# Fowler–Guggenheim isotherm and its critical point

## Model and conventions

Metal-precursor fragments on hydroxylated silica, treated as a lattice gas.

- The surface has $N_s$ equivalent hydroxyl sites, each with $z$ nearest neighbours. $N_s$ is large and edges are ignored by periodic closure.
- A precursor $\mathrm{ML}_n$ exchanges one ligand reversibly at one site:

$$\mathrm{ML}_n(g)+\mathrm{OH}^*\rightleftharpoons \mathrm{O{-}ML}_{n-1}^*+\mathrm{HL}(g).$$

- $N$ sites carry a fragment; the coverage is $\theta=N/N_s$. The other sites keep their hydroxyl.
- Two neighbouring fragments have the pair energy $w$. Pairs that include a hydroxyl have energy zero. Attraction means $w<0$. $w$ depends neither on $T$ nor on $\theta$.
- $g(T)$ is the free energy of replacing one hydroxyl by one fragment that has no fragment neighbours.
- Both gases are ideal. $p$ is the pressure of $\mathrm{ML}_n$; the pressure $p_{\mathrm{HL}}$ of the by-product is held fixed.
- Random mixing: each site is occupied with probability $\theta$, independently of its neighbours.

Free energies are counted from the fully hydroxylated surface. The quantity that balances the gas is the exchange chemical potential

$$\mu=\left(\frac{\partial F}{\partial N}\right)_{T,N_s}=\mu_{\mathrm{ML}_n}-\mu_{\mathrm{HL}}=\Delta\mu^\circ+kT\ln\frac{p}{p_{\mathrm{HL}}},$$

where $\Delta\mu^\circ$ is the difference of the two standard chemical potentials, taken at the same standard pressure.

## Wrong attempt: every pair counted twice

**This section is wrong. Its isotherm and its critical temperature must not be used.**

A fragment has $z$ neighbouring sites, each occupied with probability $\theta$. Its interaction energy is $zw\theta$. There are $N$ fragments, so the attempt writes

$$E=N\,zw\theta=\frac{zwN^2}{N_s}\qquad\text{(wrong)}. \tag{W1}$$

With the mixing entropy of $N$ fragments on $N_s$ sites,

$$\mu=g+2zw\theta+kT\ln\frac{\theta}{1-\theta}\qquad\text{(wrong)}. \tag{W2}$$

Equating this to the gas value gives

$$Kp=\frac{\theta}{1-\theta}\,e^{2zw\theta/kT}\qquad\text{(wrong)}, \tag{W3}$$

with $K=e^{(\Delta\mu^\circ-g)/kT}/p_{\mathrm{HL}}$. For $w<0$ the slope of $\ln Kp$ vanishes where

$$\theta(1-\theta)=\frac{kT}{2z|w|}\qquad\text{(wrong)}.$$

The left side is at most $1/4$, reached at $\theta=1/2$. The attempt concludes

$$kT_c^{\text{wrong}}=\frac{z|w|}{2}\qquad\text{(wrong)}. \tag{W4}$$

## Symptom

Take a full layer and replace one fragment by a hydroxyl.

- The fragment had $z$ occupied neighbours, so $z$ pairs vanish.
- The interaction energy rises by $z|w|$.
- This count does not use random mixing, because every neighbour is known to be occupied.

The interaction part of (W2) at $\theta\to1$ is $2zw$. The attempt therefore charges $2z|w|$ for breaking $z$ bonds of strength $|w|$.

The entropy is not at fault: at $w=0$, (W3) reduces to the Langmuir isotherm $Kp=\theta/(1-\theta)$. The error sits in the energy.

## Faulty line

The faulty line is (W1). The energy $zw\theta$ belongs to one fragment together with its neighbours. Summed over all fragments, the pair $(i,j)$ enters once from $i$ and once from $j$.

A small test: a closed ring of four sites, $z=2$, all occupied. It has four bonds and energy $4w$. (W1) gives $4\cdot2w=8w$.

The repair is a factor $1/2$ in the total energy:

$$E=\frac12\,N\,zw\theta .$$

## Mended derivation

### Energy

Let $n_i=1$ on a site with a fragment and $n_i=0$ on a hydroxyl. With each neighbouring pair $\langle ij\rangle$ taken once,

$$E=w\sum_{\langle ij\rangle}n_in_j .$$

Each site ends $z$ bonds and each bond has two ends, so there are $zN_s/2$ bonds. Random mixing gives $\langle n_in_j\rangle=\theta^2$, hence

$$E=\frac{zN_s}{2}\,w\theta^2=\frac{zwN^2}{2N_s}. \tag{1}$$

### Free energy and isotherm

The number of arrangements is $\binom{N_s}{N}$. Stirling's formula for large $N$ and $N_s-N$ gives

$$\frac{F}{N_s}=g\theta+\frac{zw}{2}\theta^2+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]. \tag{2}$$

At fixed $N_s$, $\partial F/\partial N=\partial(F/N_s)/\partial\theta$:

$$\mu=g+zw\theta+kT\ln\frac{\theta}{1-\theta}. \tag{3}$$

The derivative of $\theta^2/2$ restores the full $zw\theta$. A fragment added to the layer interacts with all its neighbours, while the total energy holds each pair once.

Equating (3) to the gas value gives the Fowler–Guggenheim isotherm:

$$\boxed{Kp=\frac{\theta}{1-\theta}\,e^{zw\theta/kT}},\qquad K=\frac{e^{(\Delta\mu^\circ-g)/kT}}{p_{\mathrm{HL}}}. \tag{4}$$

At $\theta\to1$ the interaction part of (3) is $zw$, as the bond count demands.

### Second check: exchange of fragments and hydroxyls

Put $n_i=1-h_i$, so that $h_i$ marks hydroxyls. Then

$$\sum_{\langle ij\rangle}n_in_j=\frac{zN_s}{2}-z\sum_i h_i+\sum_{\langle ij\rangle}h_ih_j .$$

Let $F_c(N)$ be the free energy without the term $gN$. The identity holds for each arrangement, so

$$F_c(N)=\frac{zwN_s}{2}-zw(N_s-N)+F_c(N_s-N).$$

Differentiating with respect to $N$, with $\mu_c=\mu-g$,

$$\mu_c(\theta)+\mu_c(1-\theta)=zw .$$

This relation was derived without random mixing. Equation (3) satisfies it; (W2) gives $2zw$ instead.

### Spinodal and critical point

For $w<0$, equation (4) gives

$$\frac{\partial\ln Kp}{\partial\theta}=\frac{1}{\theta(1-\theta)}-\frac{z|w|}{kT}. \tag{5}$$

A uniform layer is stable against small coverage fluctuations where this slope is positive, since $F$ is then convex in $\theta$. The limit of stability is the spinodal:

$$\theta(1-\theta)=\frac{kT}{z|w|}. \tag{6}$$

Since $\theta(1-\theta)\le1/4$, with equality at $\theta=1/2$, two distinct solutions exist when $kT<z|w|/4$. They merge at

$$\boxed{kT_c=\frac{z|w|}{4},\qquad \theta_c=\frac12}. \tag{7}$$

Below $T_c$ the spinodal coverages are

$$\theta_\pm^{\text{sp}}=\frac12\left(1\pm\sqrt{1-T/T_c}\right).$$

### Coexisting layers

Below $T_c$ a layer whose mean coverage lies between the two coexisting values found below has its lowest free energy when split into a dilute and a dense phase: two-dimensional condensation. Subtract the linear term $(g+zw/2)\theta$ from (2). This leaves

$$\phi(\theta)=\frac{z|w|}{2}\theta(1-\theta)+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right],$$

which is unchanged by $\theta\to1-\theta$. Its common tangent is the horizontal line through its two equal minima. With $m=2\theta-1$, the condition $\phi'=0$ becomes

$$m=\tanh\!\left(\frac{T_c}{T}\,m\right). \tag{8}$$

For $m>0$ the right side is concave, with slope $T_c/T$ at the origin. A nonzero pair $\pm m$ therefore exists for $T<T_c$. The coexisting coverages are $(1\pm m)/2$. The subtracted slope is the common chemical potential, $\mu=g+zw/2$, so condensation occurs at

$$Kp_{\text{cond}}=e^{-z|w|/2kT}. \tag{9}$$

The double-counted version follows from (8) and (9) by replacing $|w|$ with $2|w|$.

## Size of the error on hydroxylated silica

Model system: a square grid of hydroxyl sites with an assumed $z$ = 4 and an assumed attraction $|w|$ = 30 meV between neighbouring fragments. All numbers below are the model's.

| | Counted twice (wrong) | Counted once |
|---|---:|---:|
| Critical temperature, K | 696 | 348 |
| $Kp$ at $\theta=1/2$, 450 K | 0.0453 | 0.213 |
| $Kp_{\text{cond}}$ at 300 K | 0.00964 | 0.0982 |
| Dilute-phase coverage at 300 K | 0.0105 | 0.196 |
| Dense-phase coverage at 300 K | 0.989 | 0.804 |

The slip raises the critical temperature by 348 K, a factor of 2.

Temperature is plotted against coverage for the coexisting layers of both versions and for the correct spinodal, with $z$ = 4 and $|w|$ = 30 meV held fixed. The horizontal line at 450 K passes above the correct coexistence curve but cuts the double-counted one, so only the attempt predicts a transition there. The line at 300 K cuts both, and the double-counted curve gives much too wide a coverage gap.

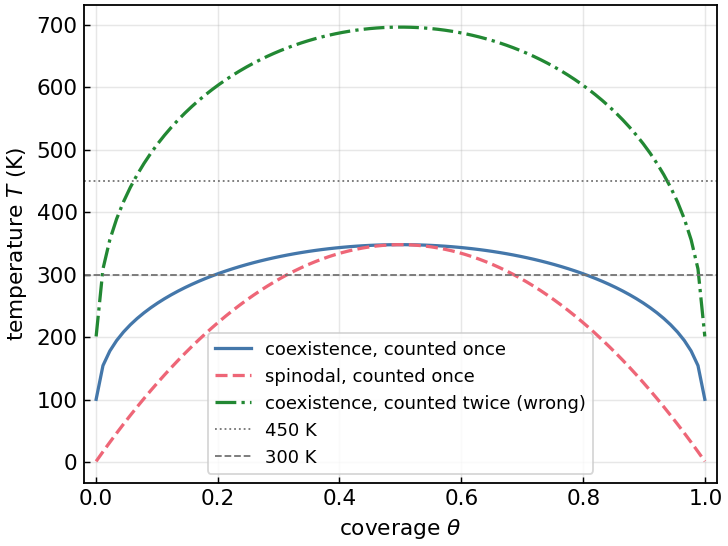

### At 450 K: a false phase transition

This temperature lies above the correct $T_c$ and below the wrong one.

- The attempt predicts a jump in coverage from 0.0625 to 0.937 at $Kp$ = 0.0453.
- The mended isotherm has no jump. At that same pressure its coverage is 0.0503.
- Just above the supposed jump, the attempt thus overstates the coverage by a factor of 18.7.

The correct isotherm crosses the same coverage interval continuously. Let $m'$ be the nonzero solution of (8) with $T_c^{\text{wrong}}$ in place of $T_c$. Since $T_c^{\text{wrong}}/T=z|w|/2kT$, it obeys $2\,\mathrm{artanh}\,m'=m'z|w|/kT$. Equation (4) then gives the pressure ratio between the ends of the interval:

$$\frac{p(\theta=\tfrac{1+m'}{2})}{p(\theta=\tfrac{1-m'}{2})}
=e^{4\,\mathrm{artanh}\,m'-m'z|w|/kT}=e^{m'z|w|/kT}.$$

Here the ratio is 15.0. The attempt compresses this whole pressure range into a single value.

### At 300 K: a real transition, misplaced

This temperature lies below both critical temperatures, so both versions condense.

- The correct spinodal coverages are 0.314 and 0.686.
- The attempt puts the condensation pressure too low by a factor of $e^{z|w|/2kT}$ = 10.2.
- It puts the dilute-phase coverage too low by a factor of 18.7.

### Reading an attraction from a critical temperature

Inverting (7) gives $|w|=4kT_c/z$. Inverting (W4) gives $2kT_c/z$. For the model's correct $T_c$, the faulty formula returns 15 meV instead of the assumed 30 meV: the attraction comes out at half its value.